# Melting time of a fed silicon granule: response to changed conditions

## The question

A silicon granule of diameter 3 mm, already at its melting point, is fed into a stagnant Czochralski melt superheated by 20 K. I want the sign and size of the change in its melting time when I make one of the following changes and leave the rest alone.

1. The superheat is lowered to 15 K or raised to 25 K.
2. The diameter is raised to 4 mm, or the same mass is fed as eight equal granules.
3. The melt, or the solid, conducts heat better.
4. The full superheat is maintained at 6 mm from the granule's centre instead of at infinity.
5. The granule arrives 900 K below its melting point.
6. The heat capacity of the melt is taken into account, and then doubled.
7. The flow driven by the density change on melting is taken into account.

For each change I first argue the answer and then calculate it.

## Premises and reference time

I treat the granule as a sphere of radius $R(t)$, with $R(0)=r_0$, at rest and fully immersed in an unbounded melt. The distance from its centre is $r$, and a dot denotes a time derivative. The solid and its surface are at the melting point $T_m$, with no shift from curvature or interface kinetics. The melt starts at the uniform temperature $T_m+\Delta T$ and keeps that temperature far away. It does not move: I leave out buoyancy, stirring and, until change 7, the flow caused by the density change. All material properties are constant.

The parameters below are assumed round values for a silicon-like model. Every time that follows belongs to this model.

| Assumed parameter | Symbol | Value |
|---|---|---|
| Density of the solid | $\rho_s$ | 2300 kg/m³ |
| Density of the melt | $\rho_l$ | 2500 kg/m³ |
| Latent heat per mass | $L$ | 1800 kJ/kg |
| Conductivity of the melt | $k_l$ | 50 W/(m K) |
| Specific heat of the melt | $c_l$ | 1000 J/(kg K) |
| Conductivity of the solid | $k_s$ | 20 W/(m K) |
| Specific heat of the solid | $c_s$ | 1000 J/(kg K) |

The melt's thermal diffusivity is $a=k_l/(\rho_l c_l)$, here 20 mm²/s. I work with the temperature deficit $\theta=T_m+\Delta T-T$, which equals $\Delta T$ on the granule and vanishes far away. The isothermal solid conducts no heat, so the heat arriving at the surface is spent on melting. The heat equation and the interface balance are

$$\frac{\partial (r\theta)}{\partial t}=a\,\frac{\partial^2 (r\theta)}{\partial r^2}\quad (r>R),\qquad \rho_s L\,\dot R=k_l\left.\frac{\partial\theta}{\partial r}\right|_{R}. \tag{1}$$

If I measure $\theta$ in units of $\Delta T$, lengths in $r_0$ and time in $r_0^2/a$, a single parameter remains, the Jakob number

$$\mathrm{Ja}=\frac{\rho_l c_l\,\Delta T}{\rho_s L}=\frac{\rho_l}{\rho_s}\,\frac{c_l\,\Delta T}{L}.$$

The melting time of problem (1) therefore has the form

$$t_m=\frac{r_0^2}{a}\,f(\mathrm{Ja}). \tag{2}$$

In the model $c_l\Delta T/L$ is 0.0111 and Ja is 0.0121. The interface balance makes the radius change on the time scale $r_0^2/(a\,\mathrm{Ja})$. On that scale the time derivative in the heat equation carries a factor Ja, and for $\mathrm{Ja}\ll1$ I drop it. Then $r\theta$ is independent of $r$, and

$$\theta=\Delta T\,\frac{R}{r},\qquad Q=4\pi k_l\,\Delta T\,R,$$

where $Q$ is the heat flow into the granule. The interface balance becomes

$$R\dot R=-\frac{k_l\,\Delta T}{\rho_s L}=-a\,\mathrm{Ja}.$$

So $R^2$ falls linearly, $R=r_0\sqrt{1-t/t_0}$, and the granule vanishes at

$$\boxed{t_0=\frac{\rho_s L\,r_0^2}{2k_l\,\Delta T}=\frac{r_0^2}{2a\,\mathrm{Ja}}}. \tag{3}$$

With a radius of 1.50 mm the reference time is **4.66 s**. The granule needs the latent heat $E=\tfrac43\pi r_0^3\rho_s L$, which is 58.5 J, and initially draws a heat flow $Q_0$ of 18.8 W. Because the heat flow falls with the radius, $t_0=\tfrac32 E/Q_0$ exceeds the time that the initial flow would need.

Small changes of the parameters in (3) add up as

$$d\ln t_0=2\,d\ln r_0-d\ln\Delta T-d\ln k_l+d\ln(\rho_s L).$$

The first three changes stay within this formula. Each of the last four alters one of its premises.

## 1. A different superheat

**Reasoning.** The heat required does not depend on the superheat, while the heat flow at every radius is proportional to it. The granule passes through the same sequence of sizes at a rescaled rate, so more superheat means a shorter time, in inverse proportion. Since $1/\Delta T$ is convex, losing a few kelvin should cost more time than gaining the same few kelvin saves.

**Calculation.** For a new superheat $\Delta T'$, equation (3) gives

$$\frac{t_m}{t_0}=\frac{\Delta T}{\Delta T'}.$$

At 15 K the time is 6.21 s, longer by 33.3 %. At 25 K it is 3.73 s, shorter by 20 %. The loss is the larger of the two, as argued. If half of a batch of granules meets each of these two superheats, the mean melting time is 4.97 s, which exceeds $t_0$ although the mean superheat is unchanged.

## 2. A different size

**Reasoning.** The heat required grows as $r_0^3$. The surface grows as $r_0^2$, but the temperature gradient at the surface falls as $1/r_0$, so the heat flow grows as $r_0$. A larger granule takes longer, with the square of its size.

**Calculation.** For a new radius $r_0'$,

$$\frac{t_m}{t_0}=\left(\frac{r_0'}{r_0}\right)^2.$$

A diameter of 4 mm gives 8.28 s, longer by 77.8 %. To restore the reference time I must hold $r_0^2/\Delta T$ fixed, which calls for a superheat of 35.6 K.

Dividing the original mass into eight equal spheres halves the radius. I take them far enough apart that each sees an undisturbed melt. They then melt in $t_0/4$, or 1.16 s. The total latent heat is the same, and eight granules of half the radius draw four times the initial heat flow.

The Jakob number does not contain $r_0$. By (2), the square law therefore holds for problem (1) at any Ja, with the time derivative retained.

## 3. Better conduction

**Reasoning.** All the heat reaches the interface through the melt, so the time should fall in inverse proportion to $k_l$. The solid has no temperature gradient, so its conductivity should have no effect.

**Calculation.** For a new melt conductivity $k_l'$, equation (3) gives $t_m/t_0=k_l/k_l'$. An assumed value of 60 W/(m K) gives 3.88 s, shorter by 16.7 %. This proportionality also survives at any Ja, because $k_l$ enters (2) through $a$ and is absent from Ja. The conductivity $k_s$ appears nowhere in (1), and the response to it is zero.

## 4. The superheat maintained nearby

I now hold the melt at $T_m+\Delta T$ on a concentric sphere of radius $b>r_0$. The melt inside that sphere is stagnant, and I take its temperature field to be quasi-steady all the way out to $b$.

**Reasoning.** The thermal resistance between the granule and infinity is the sum of the resistances of concentric shells, $dr/(4\pi k_l r^2)$. Moving the source of heat inward removes the shells beyond $b$, so melting is faster. The removed shells make up the fraction $R/b$ of the resistance. That fraction starts at $r_0/b$ and ends at zero, so the relative saving in time must lie between these two values.

**Calculation.** Summing the shells from $R$ to $b$ gives

$$Q=\frac{4\pi k_l\,\Delta T}{1/R-1/b}=\frac{4\pi k_l\,\Delta T\,R}{1-R/b}.$$

I set this equal to $-4\pi R^2\rho_s L\dot R$ and integrate over the radius:

$$t_m=\frac{\rho_s L}{k_l\,\Delta T}\int_0^{r_0}R\left(1-\frac{R}{b}\right)dR=t_0\left(1-\frac{2r_0}{3b}\right). \tag{4}$$

For $b$ equal to 6 mm the time is 3.88 s, shorter by 16.7 %. This lies below the bound $r_0/b$ of 25 %. With the field quasi-steady out to $b$, the relative saving in (4) is $2r_0/(3b)$, of first order in $r_0/b$. I use this again in change 6.

## 5. A cold granule

The granule now arrives at the uniform temperature $T_m-\Delta T_s$, with its surface held at $T_m$ by contact with the melt. I define

$$S=\frac{c_s\,\Delta T_s}{L},$$

which is 0.500 for the stated deficit of 900 K.

**Reasoning.** The melt must supply the warming as well as the latent heat, so the total heat rises by the factor $1+S$ and melting takes longer. The time should rise by less than that factor. The cold interior draws heat from the interface, and melt freezes on to the granule. The enlarged granule then draws a larger heat flow from the melt, since $Q\propto R$.

**Calculation.** I take the process to have two stages. In the first, the solid warms to $T_m$ so quickly that I leave out the heat conducted from the superheated melt during that time. The latent heat of the frozen shell then pays for the warming. The shell forms at $T_m$ and ends at $T_m$, so it needs no net sensible heat. With $r_1$ the radius at the end of this stage,

$$\rho_s L\,(r_1^3-r_0^3)=\rho_s c_s\,\Delta T_s\,r_0^3,\qquad r_1=r_0\,(1+S)^{1/3}.$$

In the second stage a sphere of radius $r_1$ at $T_m$ melts according to (3):

$$t_m=t_0\,(1+S)^{2/3}. \tag{5}$$

The diameter first grows to 3.43 mm, and the melting time is 6.10 s, longer by 31.0 %. Scaling the time with the total heat would give 6.99 s, which is too long because it ignores the enlargement.

To check the separation of the stages I use the slowest thermal mode of a solid sphere of radius $r_1$ with fixed surface temperature. This mode is $\sin(\pi r/r_1)/r$, and it decays with the time constant $\tau_s=r_1^2/(\pi^2a_s)$, where $a_s=k_s/(\rho_s c_s)$. Hence

$$\frac{\tau_s}{t_0}=\frac{2\,\mathrm{Ja}}{\pi^2}\,\frac{a}{a_s}\,(1+S)^{2/3}.$$

The ratio vanishes with Ja at fixed $S$ and $a/a_s$, so (5) belongs to the same limit as (3). In the model $\tau_s$ is 34.4 ms, less than a hundredth of $t_0$.

## 6. The heat capacity of the melt

**Reasoning.** Equation (3) does not contain $c_l$, because it assumes that the deficit $\Delta T\,R/r$ is established out to infinity from the start. A melt that begins at uniform temperature starts with no deficit, and its cooling spreads during the melting time over a distance of order

$$\ell=\sqrt{a\,t_0}=\frac{r_0}{\sqrt{2\,\mathrm{Ja}}},$$

here 9.65 mm. Beyond this distance the melt keeps nearly its full superheat. By change 4, melting should then be faster by a fraction of order $r_0/\ell$. I therefore expect a correction proportional to $\sqrt{\mathrm{Ja}}$, and a shorter time for a larger $c_l$.

**Calculation.** I return to (1) with its time derivative and follow the moment

$$M(t)=\int_{R(t)}^\infty r\,\theta\,dr,$$

which starts at zero. At any finite time $r\theta$ and its gradient vanish at infinity. Differentiating $M$ and using the heat equation gives

$$\dot M=-\Delta T\,R\dot R-a\left(\Delta T+R\left.\frac{\partial\theta}{\partial r}\right|_R\right).$$

The interface balance says that the gradient at $R$ equals $\Delta T\,\dot R/(a\,\mathrm{Ja})$, so

$$\dot M=-\Delta T\left[a+\left(1+\frac1{\mathrm{Ja}}\right)R\dot R\right].$$

I integrate from the start to the time $t_m$ at which $R=0$, and use (3):

$$t_m=t_0\,(1+\mathrm{Ja})-\frac{M(t_m)}{a\,\Delta T}. \tag{6}$$

No expansion in Ja has entered (6). It remains to find $M(t_m)$ to leading order.

The function $w=r\theta$ obeys the one-dimensional heat equation and takes the value $\Delta T\,R(t)$ at $r=R$. It extends over distances of order $\ell\gg r_0$, so to leading order I impose this boundary value at $r=0$. The response to a unit step of the boundary value is $\operatorname{erfc}\!\big(r/(2\sqrt{at})\big)$. Its time derivative is the kernel $G$ of Duhamel's superposition:

$$w(r,t)=\Delta T\int_0^t R(t')\,G(r,t-t')\,dt',\qquad G(r,t)=\frac{r\,e^{-r^2/(4at)}}{2\sqrt{\pi a}\;t^{3/2}}.$$

The integral of $G$ over all $r>0$ is $\sqrt{a/(\pi t)}$. To the same order I insert $t_m=t_0$ and the uncorrected radius $R=r_0\sqrt{1-t'/t_0}$. The square roots cancel in the integrand:

$$M(t_m)\simeq\Delta T\sqrt{\frac a\pi}\int_0^{t_0}\frac{r_0\sqrt{1-t'/t_0}}{\sqrt{t_0-t'}}\,dt'=\Delta T\,r_0\sqrt{\frac{a\,t_0}{\pi}}.$$

Its contribution to (6) is of relative order $\sqrt{\mathrm{Ja}}$. I drop the term $t_0\,\mathrm{Ja}$ along with the other terms of higher order and obtain

$$t_m\simeq t_0\,(1-\delta),\qquad \delta=\sqrt{\frac{2\,\mathrm{Ja}}{\pi}}. \tag{7}$$

The sign and the square root agree with the argument. In the model $\delta$ is 0.0877, which is 7.3 times Ja itself. To this order the melting time is 4.25 s, shorter than $t_0$ by 8.77 %.

Doubling $c_l$ leaves $t_0$ unchanged and multiplies $\delta$ by $\sqrt2$. The time becomes 4.08 s, a further reduction of 3.98 % from the value just found.

Since $\delta\propto\sqrt{\Delta T}$, equation (7) also steepens the response found in change 1. Doubling the superheat multiplies the time by $(1-\sqrt2\,\delta)/[2(1-\delta)]$, which is 0.480, in place of $1/2$.

To compare this steeper response with the inverse law of change 1, I plot the times (3), (4), (5) and (7) against the superheat for a diameter of 3 mm, with $b$ equal to 6 mm in (4), $\Delta T_s$ equal to 900 K in (5), and the material properties held fixed. The cold granule and the nearby source of heat only multiply the convex reference curve by constant factors, 1.31 and 0.833. The heat capacity of the melt lowers it by a fraction that grows with the superheat, from 7.59 % at 15 K to 9.80 % at 25 K.

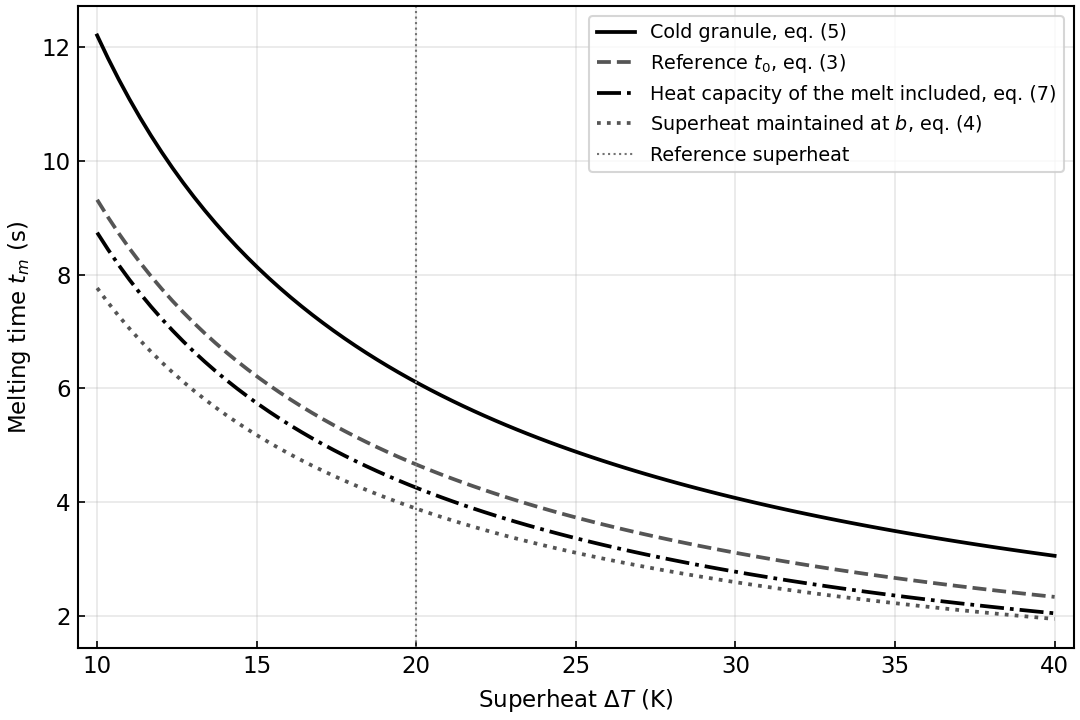

## 7. The flow caused by the density change

I go back to the quasi-steady field, so as to isolate this effect, and let the incompressible melt move radially. I define $\varepsilon=1-\rho_s/\rho_l$, which is 0.0800 in the model.

**Reasoning.** For $\varepsilon>0$ the molten material takes up less room than the solid it came from. Melt flows inward to fill the difference and carries heat toward the granule, so melting is faster. The flow speed at the surface is $\varepsilon|\dot R|$. The ratio of advection to conduction is then $\varepsilon|\dot R|R/a$, or about $\varepsilon\,\mathrm{Ja}$, and I expect a relative change of that order.

**Calculation.** Let $u_R$ be the melt velocity at the surface, counted positive outward. Mass conservation across the interface reads $\rho_l(u_R-\dot R)=-\rho_s\dot R$, so $u_R=\varepsilon\dot R$. Incompressibility gives $u=u_RR^2/r^2$ in the melt. With the signed Péclet number $P=u_RR/a$, the steady equation of advection and conduction is

$$P R\,\frac{dT}{dr}=\frac{d}{dr}\left(r^2\frac{dT}{dr}\right).$$

The solution that meets both boundary temperatures, and its gradient at the surface, are

$$T=T_m+\Delta T\,\frac{e^{-PR/r}-e^{-P}}{1-e^{-P}},\qquad \left.\frac{dT}{dr}\right|_R=\frac{\Delta T}{R}\,\frac{P}{e^P-1}.$$

The interface balance becomes $R\dot R=-a\,\mathrm{Ja}\,P/(e^P-1)$. The definition of $P$ gives $R\dot R=aP/\varepsilon$. Equating the two yields $e^P=1-\varepsilon\,\mathrm{Ja}$. Thus $P$ is constant, $R^2$ still falls linearly, and

$$\frac{t_m}{t_0}=\frac{-\varepsilon\,\mathrm{Ja}}{\ln(1-\varepsilon\,\mathrm{Ja})}\simeq1-\frac{\varepsilon\,\mathrm{Ja}}{2}. \tag{8}$$

The time is shorter by 0.0483 %, less than a hundredth of the correction $\delta$ from the heat capacity. For a solid denser than its melt, $\varepsilon$ is negative, the flow is outward, and (8) gives a longer time.

## The answers together

Each row is measured against the reference time (3). The rows for the heat capacity are of first order in $\sqrt{\mathrm{Ja}}$, and the others use the quasi-steady field.

| Change | Equation | Melting time (s) | Change in time (%) |
|---|---|---|---|
| None | (3) | 4.66 | 0 |
| Superheat 15 K | (3) | 6.21 | +33.3 |
| Superheat 25 K | (3) | 3.73 | −20 |
| Diameter 4 mm | (3) | 8.28 | +77.8 |
| Same mass as eight granules | (3) | 1.16 | −75 |
| Melt conductivity 60 W/(m K) | (3) | 3.88 | −16.7 |
| Any other solid conductivity | (3) | 4.66 | 0 |
| Superheat maintained at 6 mm | (4) | 3.88 | −16.7 |
| Granule 900 K below $T_m$ | (5) | 6.10 | +31.0 |
| Heat capacity of the melt included | (7) | 4.25 | −8.77 |
| Heat capacity included and doubled | (7) | 4.08 | −12.4 |
| Flow from the density change included | (8) | 4.66 | −0.0483 |